# Charge balance and voltage droop in bipolar afterglow bias

Dear colleague,

An insulating film on your biased electrode stores every ion charge that lands on it. In an afterglow without free electrons, the bias can draw positive ions in one part of its cycle and negative ions in the other, so the two charges can cancel. The seven problems below turn this into a pulse ratio, a lowest bias frequency and a set of bias levels for O$_2^+$ and O$^-$ reaching an alumina film.

**Conventions.** The plasma potential is constant and is the zero of voltage. The metal electrode is at $V_b(t)$, the film surface at $V_s(t)$. For a time $t_+$ the surface is negative and collects positive ions; for a time $t_-$ it is positive and collects negative ions. The period is $T=t_++t_-=1/f$. $J_+$ and $J_-$ are the magnitudes of the two current densities, both positive numbers.

**Premises.** All ions are singly charged. Each current density is constant throughout its phase, and the repelled species carries no current. There are no electrons, neither from the plasma nor emitted by the surface. The film does not leak and holds no charge in its interior.

## Problem 1: the pulse ratio

*Which ratio $t_+/t_-$ leaves no net charge on the surface after a cycle? Which fraction of the period belongs to the positive ions?*

**Solution.** The surface charge per unit area, $\sigma$, obeys

$$\frac{d\sigma}{dt}=\begin{cases}+J_+ & \text{positive-ion phase}\\ -J_- & \text{negative-ion phase.}\end{cases}$$

Over one cycle it changes by $J_+t_+-J_-t_-$. Setting this to zero gives

$$\frac{t_+}{t_-}=\frac{J_-}{J_+}.$$

The weaker current gets the longer time. With $t_++t_-=T$, the positive-ion fraction of the period is

$$a^*=\frac{t_+}{T}=\frac{J_-}{J_++J_-}.$$

## Problem 2: the droop

*The film has thickness $d$ and permittivity $\varepsilon$. How far does the surface voltage move during each phase while the electrode voltage is held constant?*

**Solution.** Count fields as positive when they point from the electrode to the plasma. Let $E_f$ be the field in the film and $E_s$ the sheath field at the surface. Gauss's law at the surface reads $\varepsilon_0E_s-\varepsilon E_f=\sigma$. The voltage across the film is therefore

$$u=V_s-V_b=-E_fd=\frac{\sigma-\varepsilon_0E_s}{C},\qquad C=\frac{\varepsilon}{d}.$$

I drop the term $\varepsilon_0E_s$ here and return to it in Problem 7. Then $u=\sigma/C$, and at constant $V_b$

$$\frac{dV_s}{dt}=\frac{J_+}{C}\quad\text{or}\quad -\frac{J_-}{C}.$$

During the positive-ion phase the surface voltage rises by

$$\Delta=\frac{J_+t_+}{C}.$$

During the negative-ion phase it falls by $J_-t_-/C$, which equals $\Delta$ when the charges balance. The surface is negative while its voltage rises and positive while it falls. As long as it keeps its sign, the magnitude $|V_s|$ thus shrinks by $\Delta$ in both phases. This loss is the droop.

## Problem 3: the lowest frequency

*The droop may not exceed a chosen value $\Delta_{\max}$. How low may the bias frequency be, if the charges balance?*

**Solution.** Insert $t_+=a^*/f$ from Problem 1 into the droop:

$$\Delta=\frac{J_+J_-}{(J_++J_-)\,C f}.$$

The droop is inversely proportional to $f$, so $\Delta\le\Delta_{\max}$ requires

$$f\ge f_{\min}=\frac{J_+J_-}{(J_++J_-)\,C\,\Delta_{\max}}.$$

The combination $J_+J_-/(J_++J_-)$ is smaller than either current density, because it is $J_+$ times a fraction below one and also $J_-$ times a fraction below one. If you know the smaller of the two current densities, $J_<$, and just a lower bound on the other, the frequency $J_</(C\Delta_{\max})$ is therefore sufficient, with the pulse ratio still set for balance.

## Problem 4: what the droop does to the ion energies

*Ions enter the sheath with zero kinetic energy, cross it without collisions, and do so before $V_s$ changes. The electrode is at $-V_1$ in the positive-ion phase and at $+V_2$ in the negative-ion phase. The film is uncharged when a positive-ion phase begins, the charges balance, and $V_1>\Delta$. Find the energy distribution of the arriving ions, and the bias levels that give both species the same mean energy $eV_m$.*

**Solution.** At time $t$ after the start of the positive-ion phase, the impact energy is

$$\mathcal E=e\left(V_1-\frac{J_+t}{C}\right).$$

In a time $dt$, the number $dN=(J_+/e)\,dt$ of ions arrives per unit area, while the energy falls by $|d\mathcal E|=(eJ_+/C)\,dt$. Hence

$$\frac{dN}{|d\mathcal E|}=\frac{C}{e^2}.$$

The distribution is flat between $e(V_1-\Delta)$ and $eV_1$, and the current density has cancelled from its height. A flat distribution of width $e\Delta$ has the standard deviation $e\Delta/\sqrt{12}$. The choice of $\Delta_{\max}$ is thus a choice of energy spread.

When the electrode switches to $+V_2$, the film voltage is $u=\Delta$. The surface starts at $V_2+\Delta$ and falls to $V_2$, so the same argument gives the negative ions a flat distribution between $eV_2$ and $e(V_2+\Delta)$. The two mean energies are

$$e\left(V_1-\tfrac12\Delta\right)\quad\text{and}\quad e\left(V_2+\tfrac12\Delta\right).$$

Both equal $eV_m$ if

$$V_1=V_m+\tfrac12\Delta,\qquad V_2=V_m-\tfrac12\Delta.$$

Equal mean energies therefore call for electrode levels that differ in magnitude by one droop.

## Problem 5: a wrong pulse ratio

*The positive-ion fraction of the period is $a$ instead of $a^*$. How far has the film voltage drifted after a whole number of cycles that fill a time $t_w$? Does a higher frequency help?*

**Solution.** One cycle leaves the charge

$$J_+aT-J_-(1-a)T=(J_++J_-)(a-a^*)\,T.$$

The $t_w/T$ cycles add up to the film voltage

$$D=\frac{(J_++J_-)(a-a^*)\,t_w}{C}.$$

The period has cancelled. A higher frequency reduces the droop within a cycle and leaves the drift over the window unchanged; the drift is controlled by the pulse ratio. If $|D|$ may not exceed $D_{\max}$, the fraction must satisfy

$$|a-a^*|\le\frac{C D_{\max}}{(J_++J_-)\,t_w}.$$

## Problem 6: the current ratio from the ion masses

*The afterglow contains positive ions of mass $m_+$ and negative ions of mass $m_-$, both at temperature $T_i$. Treat the attracted species in the sheath as an isothermal, collisionless fluid and the repelled species as Boltzmann distributed. The density $n_s$ of each species at the sheath edge is the same in both phases. Find $J_+$, $J_-$ and the balanced pulse ratio.*

**Solution.** Take the positive-ion phase, with potential $\phi$, velocity $v$ toward the surface and primes for derivatives in that direction. Momentum and continuity give

$$m_+vv'=-e\phi'-k_BT_i\frac{n_+'}{n_+},\qquad \frac{n_+'}{n_+}=-\frac{v'}{v}.$$

Eliminating one or the other derivative yields

$$\frac{v'}{v}=-\frac{e\phi'}{m_+v^2-k_BT_i},\qquad \frac{n_+'}{n_+}=\frac{e\phi'}{m_+v^2-k_BT_i}.$$

The potential falls toward the surface, so ions that speed up on their way have $m_+v^2>k_BT_i$. The repelled ions obey $n_-'/n_-=e\phi'/(k_BT_i)$.

Measure $\phi$ from the sheath edge, where both densities equal $n_s$. To first order in $\phi$, Poisson's equation $\varepsilon_0\phi''=-e(n_+-n_-)$ becomes

$$\phi''=\frac{e^2n_s}{\varepsilon_0}\left[\frac{1}{k_BT_i}-\frac{1}{m_+v^2-k_BT_i}\right]\phi.$$

A potential that does not oscillate needs a bracket that is not negative, hence $m_+v^2\ge2k_BT_i$. This is the Bohm criterion for two ion species of equal temperature. I take the equality as the condition at the edge:

$$J_+=en_s\sqrt{\frac{2k_BT_i}{m_+}},\qquad J_-=en_s\sqrt{\frac{2k_BT_i}{m_-}}.$$

The second expression follows from the first when all charges and potentials change sign. Density and temperature cancel from the pulse ratio:

$$\frac{t_+}{t_-}=\frac{J_-}{J_+}=\sqrt{\frac{m_+}{m_-}}.$$

The heavier ion needs the longer phase.

## Problem 7: O$_2^+$ and O$^-$ on an alumina film

*Design the bias for a model afterglow of O$_2^+$ (32 amu) and O$^-$ (16 amu) above a model alumina film. Assumed are an edge density of 10¹⁶ m$^{-3}$, an ion temperature $k_BT_i$ of 0.05 eV, a film thickness of 10 µm and a relative permittivity of 9. The bias runs in a window of 400 µs, in which the edge density and temperature stay constant, and the film is uncharged when the window opens. The window must hold a whole number of cycles, each beginning with the positive-ion phase. The droop may reach at most 5 V, and both species should arrive with a mean energy of 50 eV.*

**Solution.** *Currents and ratio.* Problem 6 gives

- $J_+=$ 0.880 A/m² for O$_2^+$,
- $J_-=$ 1.24 A/m² for O$^-$,
- $t_+/t_-=\sqrt2=$ 1.41, since the mass ratio is 2.

The positive-ion fraction is $a^*=$ 0.586.

*Frequency.* The film has $C=$ 7.97 × 10⁻⁶ F/m². Problem 3 then gives

$$f_{\min}=\frac{J_+J_-}{(J_++J_-)C\Delta_{\max}},$$

which is 12.9 kHz. The window would hold 5.17 cycles at this frequency. The next whole number is 6, so I choose $f=$ 15 kHz.

*Levels.* The actual droop is $\Delta=J_+t_+/C$, and Problem 4 supplies the electrode voltages:

| Quantity | O$_2^+$ phase | O$^-$ phase |
|---|---|---|
| Duration (µs) | 39.1 | 27.6 |
| Electrode voltage (V) | −52.2 | 47.8 |
| Surface voltage at start (V) | −52.2 | 52.2 |
| Surface voltage at end (V) | −47.8 | 47.8 |

The droop is 4.31 V, within the limit. The standard deviation of the impact energy is 1.24 eV for each species.

*Timing tolerance.* Suppose you used equal phases, $a=1/2$. By Problem 5 the film voltage would drift by −9.15 V over the window. The surface would charge negatively, which raises the O$_2^+$ energies and lowers the O$^-$ energies. To keep the drift within 1 V, the fraction $a$ must lie within 0.00938 of $a^*$. At the chosen frequency this is a tolerance of 0.625 µs on $t_+$ at fixed period.

The droop with balanced phases is compared here with the drift that equal phases build up over the window of 400 µs, for bias frequencies from 5 to 60 kHz and fixed current densities and film capacitance. The droop falls as $1/f$ and is below its limit at the chosen frequency. The drift stays at 9.15 V in magnitude for every frequency that fits a whole number of cycles into the window.

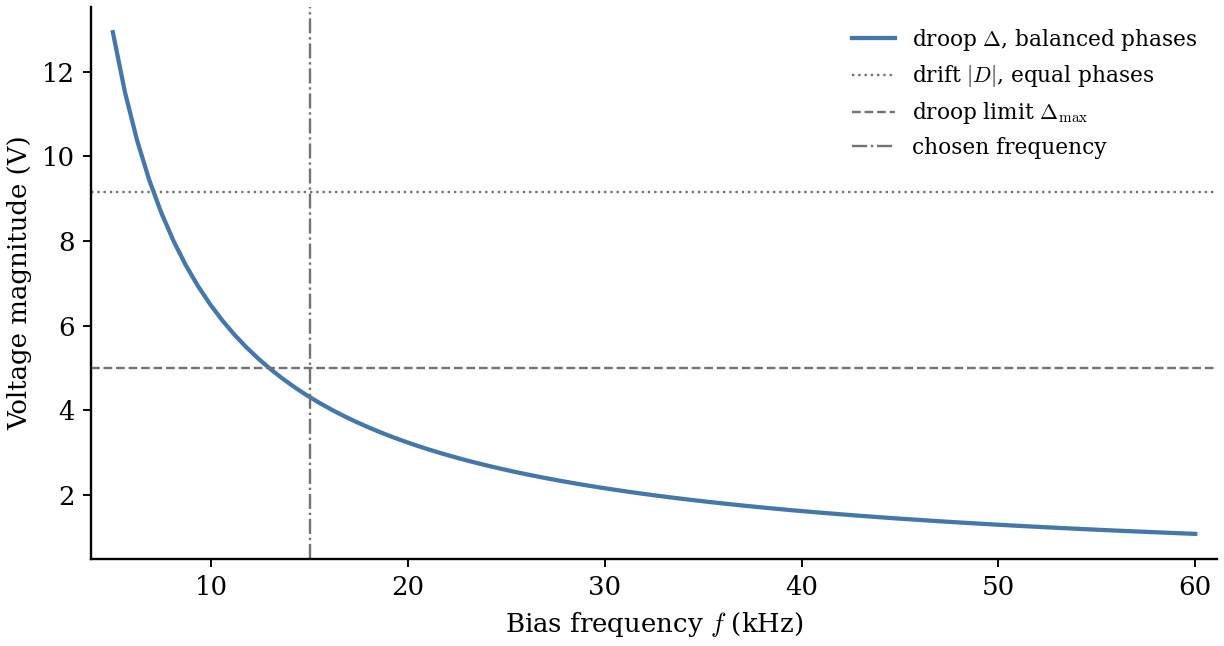

*The sheath terms.* Two premises remain to be tested: the dropped term $\varepsilon_0E_s$ of Problem 2 and the fast crossing of Problem 4. For ions that start at rest and cross without collisions, with the repelled species absent, the Child–Langmuir law gives a sheath of width $w$ at surface voltage magnitude $V$:

$$w^2=\frac{4\varepsilon_0}{9J_+}\sqrt{\frac{2e}{m_+}}\,V^{3/2}.$$

At a distance $x$ from the sheath edge, the potential drop is $V(x/w)^{4/3}$ and the ion velocity is $v_0(x/w)^{2/3}$, with $v_0=\sqrt{2eV/m_+}$. The crossing time and the surface field follow:

$$\tau=\int_0^w\frac{dx}{v}=\frac{3w}{v_0},\qquad |E_s|=\frac{4V}{3w}.$$

Both scale as $V^{1/4}$, so they are largest at the start of the phase, where $V=V_1$. There $w=$ 2.03 mm and $\tau=$ 0.344 µs.

One ratio settles both questions. The sheath holds the ion charge $J_+\tau$ per unit area, and the field vanishes at its edge. Gauss's law applied to the sheath therefore gives $\varepsilon_0|E_s|=J_+\tau$, and the dropped term changes the film voltage by

$$\frac{\varepsilon_0|E_s|}{C}=\frac{\tau}{t_+}\,\Delta.$$

The surface voltage moves by the same amount while an ion crosses the sheath. The ratio $\tau/t_+$ is 0.00881, which makes this voltage 0.0380 V. For O$^-$ the product $J_-\sqrt{m_-}$ equals $J_+\sqrt{m_+}$, and the phase starts at the same voltage magnitude. The sheath width is then the same, the crossing time is shorter by $\sqrt2$, and so is the phase. The ratio is unchanged.

For this model film, the bias is thus 6 cycles at 15 kHz, with the O$_2^+$ phase longer than the O$^-$ phase by the factor $\sqrt2$.